# Photo-assisted capacitance spectroscopy of deep interface states

**Lecturer:** Take a SiN/AlGaN/GaN stack under a semi-transparent Ni gate. Let $E>0$ be the depth of a SiN/AlGaN interface state below the AlGaN conduction-band edge at that interface. $D_{it}(E)$ counts states per area and energy, $q>0$ is the elementary charge, and $C_d=\varepsilon_0\varepsilon_d/t_d$ belongs to the SiN.

A forward gate pulse fills all states before each photon energy $h\nu$. Emitted electrons leave through the channel without recapture. After illumination I read the gate voltage at a fixed capacitance near threshold and subtract the reading of an equally long dark run. If light empties every filled state with $E<h\nu$, then

$$D_{it}(h\nu)=\frac{C_d}{q}\left|\frac{d\,\Delta V}{d(h\nu)}\right| .$$

**Student:** Why $C_d$ alone? The AlGaN barrier also separates gate and channel.

**Lecturer:** I assume that capacitance fixes the semiconductor's charge state and that light changes no charge elsewhere. The barrier field $F_b$ is then the same in both readings. With fields positive from gate to channel, Gauss's law gives

$$\varepsilon_0\varepsilon_bF_b-\varepsilon_0\varepsilon_dF_d=Q_{int}.$$

Emptying $N$ states per area adds $qN$ to $Q_{int}$, for donors and acceptors alike. Hence $F_d$ falls by $qN/(\varepsilon_0\varepsilon_d)$, and $\Delta V=-qN/C_d$. Since $N$ is the integral of $D_{it}$ up to $h\nu$, its derivative gives the formula.

## Groups and the thermal edge

**Student:** Which parameters can spoil "every filled state"?

**Lecturer:** Use a model density $D_{it}=D_*e^{-E/E_0}$, a thermal emission rate $\nu_0e^{-E/k_BT}$, and a photoionisation cross-section $\sigma_w(x/w)^{3/2}$ at excess energy $x=h\nu-E>0$. Let $t$ be the time from filling to reading, $t_L$ the illumination time and $\Phi$ the photon flux at the interface. With $S=\sigma_w\Phi t_L$, dimensional analysis leaves

$$\frac{C_d|\Delta V|}{qD_*E_0}=G\!\left(\frac{h\nu}{E_0},\frac{k_BT}{E_0},\frac{w}{E_0},\nu_0t,S\right).$$

**Student:** Then why not wait longer in the dark?

**Lecturer:** The fraction still filled after time $t$ is

$$f(E)=\exp\!\left[-e^{-(E-E_{th})/k_BT}\right],\qquad E_{th}=k_BT\ln(\nu_0t).$$

The reach $E_{th}$ grows linearly with temperature but logarithmically with time. Far below $E_{th}$ the states also empty in the dark run, so they drop out of the difference. Far above it, $f\simeq1-e^{-(E-E_{th})/k_BT}$, which is also the correction factor for the density under saturating light.

At 300 K, with $t=$ 200 s and an assumed $\nu_0=$ 10¹³ s⁻¹, $E_{th}$ is 0.911 eV. A state at 1.50 eV has a thermal emission time of 1.6 × 10¹² s. Bringing $E_{th}$ to that depth within the same $t$ would take 494 K.

## Weak and strong light

**Student:** Nickel absorbs light. Doesn't that just rescale the signal?

**Lecturer:** It changes the energy assignment too. Emission rates add, so

$$N=\int_0^{h\nu}D_{it}(E)f(E)\left[1-e^{-S((h\nu-E)/w)^{3/2}}\right]dE .$$

For uniform $D_{it}$ and a sharp thermal edge, differentiation gives

$$\frac{D_{app}}{D_{it}}=1-e^{-S(X/w)^{3/2}},\qquad X=h\nu-E_{th}>0 .$$

Weak light gives $S(X/w)^{3/2}$, proportional to flux. Strong light gives one, with an exponentially small deficit. The crossover is $X_c=wS^{-2/3}$.

**Student:** So for $X\gg X_c$ the nickel drops out?

**Lecturer:** For uniform $D_{it}$, up to that deficit. For a varying density, differentiating $N$ averages $D_{it}(h\nu-x)$ over the weight $K(x)=\frac{d}{dx}\left[1-e^{-S(x/w)^{3/2}}\right]$. Its mean is an energy lag:

$$\delta=\int_0^\infty e^{-S(x/w)^{3/2}}dx=w\,\Gamma(5/3)\,S^{-2/3}.$$

Thus $D_{app}\simeq D_{it}-\delta D_{it}'=D_{it}(1+\delta/E_0)$ for the exponential density. If the Ni of thickness $d$ transmits $e^{-d/\ell}$, then $\delta\propto e^{2d/3\ell}$.

Take $d=$ 10 nm, an incident flux of 10¹⁷ cm⁻² s⁻¹ and $t_L=$ 100 s, within $t$. Assume $\ell=$ 12 nm, $\sigma_w=$ 10⁻¹⁸ cm², $w=$ 0.1 eV and $E_0=$ 0.5 eV. The model gives $S=$ 4.35, $X_c=$ 37.5 meV and $\delta=$ 33.9 meV. At a Ni thickness of 58.4 nm, $\delta$ would equal $E_0$, and the expansion would lose its small parameter.

## Choosing the photon-energy step

**Student:** Then why not use tiny photon-energy steps for the derivative?

**Lecturer:** Voltage error punishes that. Readings at $h\nu\pm s/2$ average the density over $s$, which multiplies an exponential density by

$$\frac{\sinh(s/2E_0)}{s/2E_0}=1+\frac{s^2}{24E_0^2}+\cdots .$$

If each voltage is uncertain by at most $\delta V$, the relative density error from reading is at most $a/s$, with $a=2C_d\delta V/(qD_{it})$. Minimising $a/s+s^2/(24E_0^2)$ gives

$$s_*=(12aE_0^2)^{1/3}.$$

Small steps are limited by reading error, large ones by averaging. At fixed $\delta V$, thicker SiN lowers $s_*$ as $t_d^{-1/3}$.

**Student:** What density follows for this stack?

**Lecturer:** For 20 nm of SiN with assumed $\varepsilon_d=$ 7, $C_d/q$ is 1.93 × 10¹² V⁻¹ cm⁻². Let the model readings be −0.36 V at 1.4 eV and −0.44 V at 1.6 eV. The formula returns $D_{app}=$ 7.74 × 10¹¹ eV⁻¹ cm⁻² at the midpoint. Dividing by $1+\delta/E_0+s^2/(24E_0^2)$ gives 7.20 × 10¹¹ eV⁻¹ cm⁻². With $\delta V=$ 2 mV, $s_*$ is 0.318 eV, larger than the step used.

## When more photon energy returns less signal

**Student:** Why stop there? Anything below the GaN gap is sub-gap light.

**Lecturer:** The GaN gap is 3.44 eV (compiled value, Wing 2021), but another threshold comes first. Let $E_b$ be the AlGaN gap. Light can lift a valence electron into an empty state if $h\nu>E_b-E$. Emptied states therefore begin to refill at $h\nu=E_b/2$.

Let $\sigma_n$ and $\sigma_p$ be the cross-sections for emptying and refilling, and let the holes leave. Under saturating light, balance gives a filled fraction $r=\sigma_p/(\sigma_n+\sigma_p)$. Taking $r$ constant and the thermal edge sharp, for $E_b/2<h\nu<E_b-E_{th}$,

$$N=\int_{E_{th}}^{h\nu}D_{it}\,dE-r\int_{E_b-h\nu}^{h\nu}D_{it}\,dE,$$

$$\frac{dN}{d(h\nu)}=(1-r)D_{it}(h\nu)-rD_{it}(E_b-h\nu).$$

**Student:** So does a small $r$ give a small correction?

**Lecturer:** Just above $E_b/2$ the factor is $1-2r$. At larger $h\nu$ in an exponential tail, $D_{it}(E_b-h\nu)$ grows while $D_{it}(h\nu)$ falls. If $r<1/2$ and the following $h\nu_0$ lies below $E_b-E_{th}$, the derivative vanishes there:

$$h\nu_0=\frac{E_b}{2}+\frac{E_0}{2}\ln\frac{1-r}{r}.$$

With assumed $E_b=$ 4.0 eV and $r=$ 0.1, the factor just above $E_b/2$ is 0.800, and the shift reverses at 2.55 eV, below the GaN gap. Beyond that point, the absolute value in the spectroscopy formula would turn refilling into a fictitious density.

The density returned by the formula steps down at $E_b/2$, reaches zero at $h\nu_0=$ 2.55 eV and then rises again, while the true density keeps falling. Both are plotted against photon energy in units of $D_{it}(E_b/2)$, for saturating light and a sharp thermal edge, with $E_b=$ 4.0 eV, $E_0=$ 0.5 eV and $r=$ 0.1 held fixed.

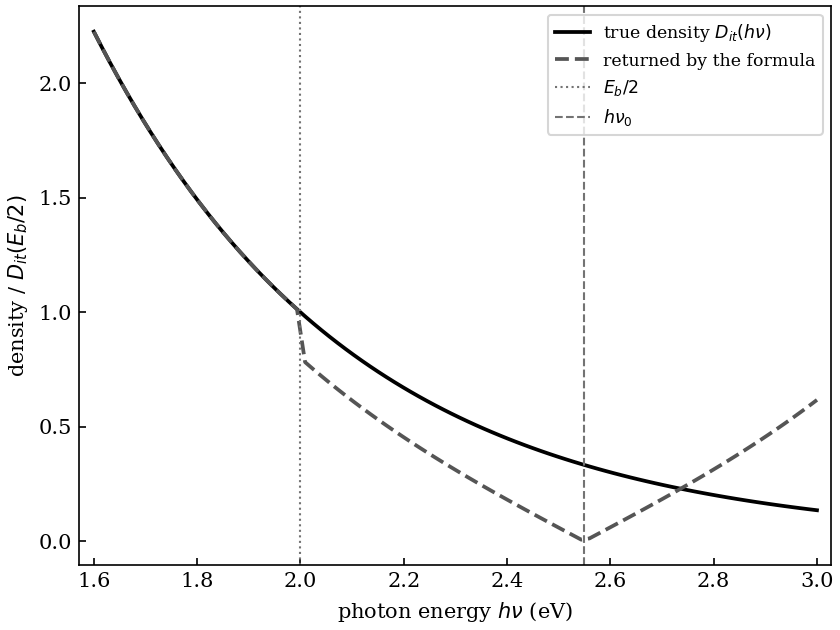

**Student:** Then the limits for this model stack are:

| Crossover | Value | Below it | Above it |
|---|---|---|---|
| $h\nu=E_{th}$ | 0.911 eV | states emptied in the dark | states left for the light |
| $X=X_c$ | 37.5 meV | signal proportional to flux | saturation |
| $s=s_*$ | 0.318 eV | reading error grows | averaging error grows |
| $h\nu=E_b/2$ | 2 eV | emptying alone | emptying and refilling |

**Lecturer:** Both photon energies in the example lie between the first and last thresholds, so its density needs the lag and step corrections but no refilling term.